# The non-crossing rule for a diatomic molecule

**Lecturer:** Two states of H$_2$ arise from the configurations $1s\sigma_g\,2s\sigma_g$ (singlet) and $(2p\sigma_u)^2$, which give the E and F parts of a $^1\Sigma_g^+$ problem. Hold the nuclei at distance $R$. Let $\hat H$ be the electronic Hamiltonian including nuclear repulsion, and let $\phi_1,\phi_2$ be the two normalised configuration functions. We keep these two functions and write

$$H_{ij}(R)=\langle\phi_i|\hat H|\phi_j\rangle,\qquad \Delta=H_{11}-H_{22},\qquad W=H_{12}.$$

The diagonal elements are the diabatic energies. The eigenvalues $E_\pm$ of the matrix are the adiabatic energies, with gap $g=E_+-E_-\ge 0$. The claim is

$$E_\pm=\frac{H_{11}+H_{22}}{2}\pm\frac12\sqrt{\Delta^2+4W^2}.$$

Degeneracy needs $\Delta=0$ and $W=0$ at the same $R$. For states of the same symmetry, one variable does not generically meet both conditions.

**Student:** The configurations differ in both orbitals. Why should $W$ be anything but zero?

**Lecturer:** Take real orthonormal orbitals $a=1s\sigma_g$, $b=2s\sigma_g$, $u=2p\sigma_u$. The one-electron terms vanish because each contains an overlap of $u$ with $a$ or $b$. The repulsion survives. In atomic units, with the spatial function $(ab+ba)/\sqrt2$ for the singlet,

$$W=\sqrt2\iint \frac{a(1)u(1)\,b(2)u(2)}{r_{12}}\,d\tau_1d\tau_2 .$$

Both products $au$ and $bu$ are odd under inversion, so the integrand is even when both electrons are inverted together. Inversion does not force $W$ to vanish. The other labels agree too: both functions have $\Lambda=0$, $S=0$, parity $g$ and reflection sign $+$.

## First derivation: the secular equation

**Student:** Then start with the energies.

**Lecturer:** A nonzero eigenvector requires

$$(H_{11}-E)(H_{22}-E)-W^2=0,$$

that is, $E^2-(H_{11}+H_{22})E+H_{11}H_{22}-W^2=0$. The discriminant is

$$(H_{11}+H_{22})^2-4H_{11}H_{22}+4W^2=\Delta^2+4W^2 ,$$

and the quadratic formula gives $E_\pm$ as claimed. Since $W$ is real, the discriminant is a sum of two squares. It vanishes if and only if $\Delta=0$ and $W=0$. Where the diabatic curves cross, $\Delta=0$ and $g=2|W|$.

**Student:** Two equations in one unknown can still have a solution. You haven't forbidden anything.

**Lecturer:** Right, so "generically" needs a meaning. Suppose $\Delta$ has finitely many zeros $R_1,\dots,R_k$ in the interval considered. Replace $W(R)$ by $W(R)+c$ with a real constant $c$. The adiabatic curves then touch if and only if

$$c=-W(R_j)\quad\text{for some } j .$$

At most $k$ values of $c$ allow a degeneracy; every other value excludes it. A same-symmetry crossing is therefore possible, but it requires a tuned coupling.

## Second derivation: switching on the coupling

**Student:** Can you get there without solving a determinant?

**Lecturer:** Fix $R$ with $\Delta\ne0$ and follow the levels of

$$H(\lambda)=\begin{pmatrix}H_{11}&0\\0&H_{22}\end{pmatrix}+\lambda V,\qquad V=\begin{pmatrix}0&W\\W&0\end{pmatrix},$$

from $\lambda=0$ to $\lambda=1$. Let $u_\pm(\lambda)$ be its real orthonormal eigenvectors, and let a prime mean $d/d\lambda$. Define

$$p=u_+^TVu_+-u_-^TVu_-,\qquad v=u_-^TVu_+ .$$

Differentiate $Hu_+=E_+u_+$. Projection on $u_+$ gives $E_+'=u_+^TVu_+$, and the same step for $u_-$ gives $E_-'=u_-^TVu_-$. Hence $g'=p$. Projection on $u_-$ gives $u_-^Tu_+'=v/g$. With orthonormality,

$$u_+'=\frac vg\,u_-,\qquad u_-'=-\frac vg\,u_+ .$$

Insert these into the derivatives of $p$ and $v$:

$$p'=\frac{4v^2}{g},\qquad v'=-\frac{vp}{g}.$$

**Student:** That's two more unknown functions, and no energy yet.

**Lecturer:** They have a conserved combination:

$$(p^2+4v^2)'=\frac{8pv^2}{g}-\frac{8pv^2}{g}=0 .$$

At $\lambda=0$ the eigenvectors are the basis vectors, so $p=0$, $v^2=W^2$ and $g=|\Delta|$. Thus $p^2+4v^2=4W^2$ throughout, and

$$(g^2)''=2g'^2+2gg''=2p^2+8v^2=8W^2 .$$

The initial slope is $(g^2)'=2gp=0$. Two integrations yield

$$g^2(\lambda)=\Delta^2+4\lambda^2W^2 .$$

The gap never falls below $|\Delta|$, so the divisions by $g$ are valid all the way. At $\lambda=1$ we have $g=\sqrt{\Delta^2+4W^2}$. The trace gives $E_++E_-=H_{11}+H_{22}$, and the sum and difference fix $E_\pm$. The case $\Delta=0$ follows because the eigenvalues depend continuously on the matrix elements.

**Student:** You still need a generic argument for varying $R$. Will you borrow the earlier one?

**Lecturer:** No, use geometry. As $R$ runs over a closed interval, the point $(\Delta,2W)$ traces a curve in a plane, and $g$ is its distance from the origin. Let $\Delta$ and $W$ be continuously differentiable, so the curve has a finite length $L$. Cut it into $N$ pieces of length $L/N$. Each piece fits in a disc of radius $L/N$ about one of its ends. The total area of the discs is at most

$$N\pi\left(\frac LN\right)^2=\frac{\pi L^2}{N}\to0\quad(N\to\infty).$$

The curve therefore covers zero area. Add a constant vector $(\alpha,\beta)$ to it. The shifted curve meets the origin if and only if $(-\alpha,-\beta)$ lies on the original curve, so the shifts that allow a degeneracy form a set of zero area. This is the non-crossing rule again.

## A model near the crossing

**Student:** Is $2|W|$ at least the smallest gap?

**Lecturer:** It is the gap at the diabatic crossing. Whether it is also the minimum depends on how $W$ varies. Take a linear model of the E and F kind, with $x=(R-R_c)/a_0$, where $a_0$ is one bohr, and energies measured from the crossing energy:

$$H_{11}=s_1x,\qquad H_{22}=s_2x,\qquad W=W_0+wx .$$

All its parameters are assumed: $R_c$ = 3 bohr, $s_1$ = 0.8 eV, $s_2$ = −1.2 eV, $W_0$ = 0.3 eV and $w$ = 0.5 eV. The results belong to this model, not to measured H$_2$. With $s=s_1-s_2$,

$$g^2=s^2x^2+4(W_0+wx)^2 .$$

Setting the derivative to zero gives

$$x_m=-\frac{4wW_0}{s^2+4w^2},\qquad g_{\min}=\frac{2|sW_0|}{\sqrt{s^2+4w^2}} .$$

| Position | $R$ (bohr) | $\Delta$ (eV) | $W$ (eV) | $g$ (eV) |
|---|---:|---:|---:|---:|
| Coupling vanishes | 2.40 | −1.20 | 0 | 1.20 |
| Smallest gap | 2.88 | −0.240 | 0.240 | 0.537 |
| Diabatic curves cross | 3 | 0 | 0.3 | 0.600 |

**Student:** So both quantities do vanish, but at different distances.

**Lecturer:** And the gap stays open. For $s\ne0$, the minimum equals $2|W_0|$ if $w=0$ or $W_0=0$; otherwise it is smaller. In this model a crossing requires $W_0=0$.

Inserting the linear model into the formula for $E_\pm$ gives the adiabatic energies, plotted here against $R$ together with the diabatic energies $H_{11}$ and $H_{22}$, for $R_c$ = 3 bohr, $s_1$ = 0.8 eV, $s_2$ = −1.2 eV, $W_0$ = 0.3 eV and $w$ = 0.5 eV. The diabatic lines cross, but the adiabatic curves stay apart, and their smallest gap lies at 2.88 bohr, slightly inside the diabatic crossing. At 2.40 bohr, where the coupling vanishes, each adiabatic curve meets a diabatic line.

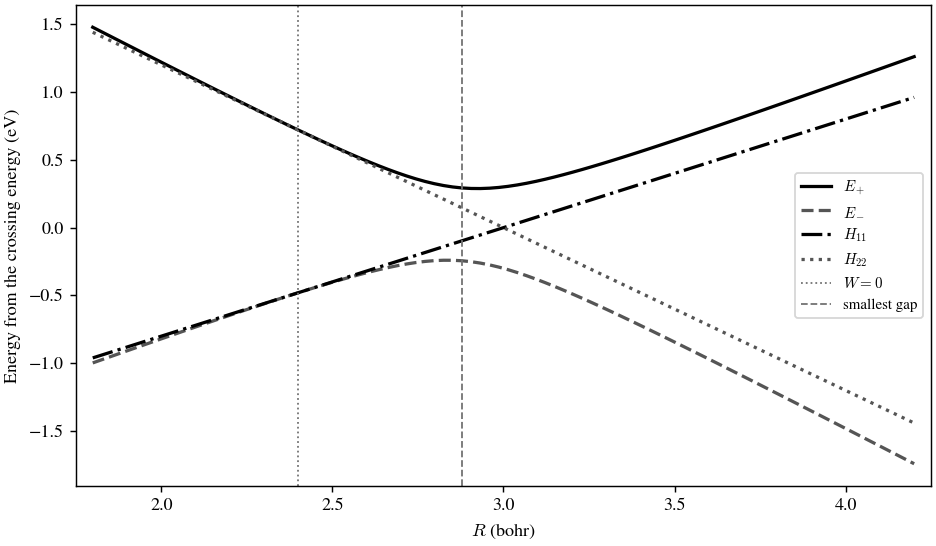

## When curves may cross

**Student:** What changes when the symmetries differ?

**Lecturer:** Let $\hat Q$ be a symmetry operator, Hermitian or unitary, that commutes with $\hat H$. Let $\phi_1$ and $\phi_2$ have eigenvalues $q_1\ne q_2$. Then

$$0=\langle\phi_1|[\hat H,\hat Q]|\phi_2\rangle=(q_2-q_1)H_{12},$$

so $W=0$ at every $R$ and $g=|\Delta|$. One condition remains. If the continuous function $\Delta$ has opposite signs at two distances, the curves cross between them. A small symmetry-preserving change leaves those signs, and hence a crossing, in place.

Without spin-orbit coupling, the labels are $\Lambda$, $S$, $g/u$ for equal nuclei, and $\pm$ for $\Sigma$ states. With spin-orbit coupling, $\Lambda$ and $S$ no longer label conserved quantities. Then $\Omega$ takes their place, together with $g/u$ for equal nuclei and $\pm$ for $\Omega=0$. A difference in any applicable label makes $W$ vanish.

## What each route assumes

**Student:** Put the premises side by side.

**Lecturer:** Both routes use fixed nuclei, two orthonormal functions and a real $W$. The energies are those of the two-function model. They are also eigenvalues of the full $\hat H$ if the two functions span the same space as two of its eigenstates.

- **Secular equation:** The energy formula needs algebra at one $R$. The generic statement assumes finitely many zeros of $\Delta$ and varies a constant in $W$.
- **Switched coupling:** The energy formula uses differentiable eigenvectors along $\lambda$, secured by $\Delta\ne0$, and continuity for $\Delta=0$. The generic statement assumes continuously differentiable $\Delta(R)$ and $W(R)$ on a closed interval. It permits any number of zeros and varies constants in both $\Delta$ and $W$.

**Student:** With spin-orbit coupling, could $W$ be complex and add a third condition?

**Lecturer:** Without a magnetic field, it can be chosen real. Combine time reversal with reflection in a plane containing the axis. Each reverses the sign of $\Omega$, so the product $\hat A$ preserves it. For $n$ electrons both operations square to $(-1)^n$, and they commute, so $\hat A^2=1$. One can then choose functions with $\hat A\phi_i=\phi_i$. Because $\hat A$ is antiunitary and commutes with $\hat H$, it follows that $H_{12}=H_{12}^*$. The count remains two conditions for one variable $R$.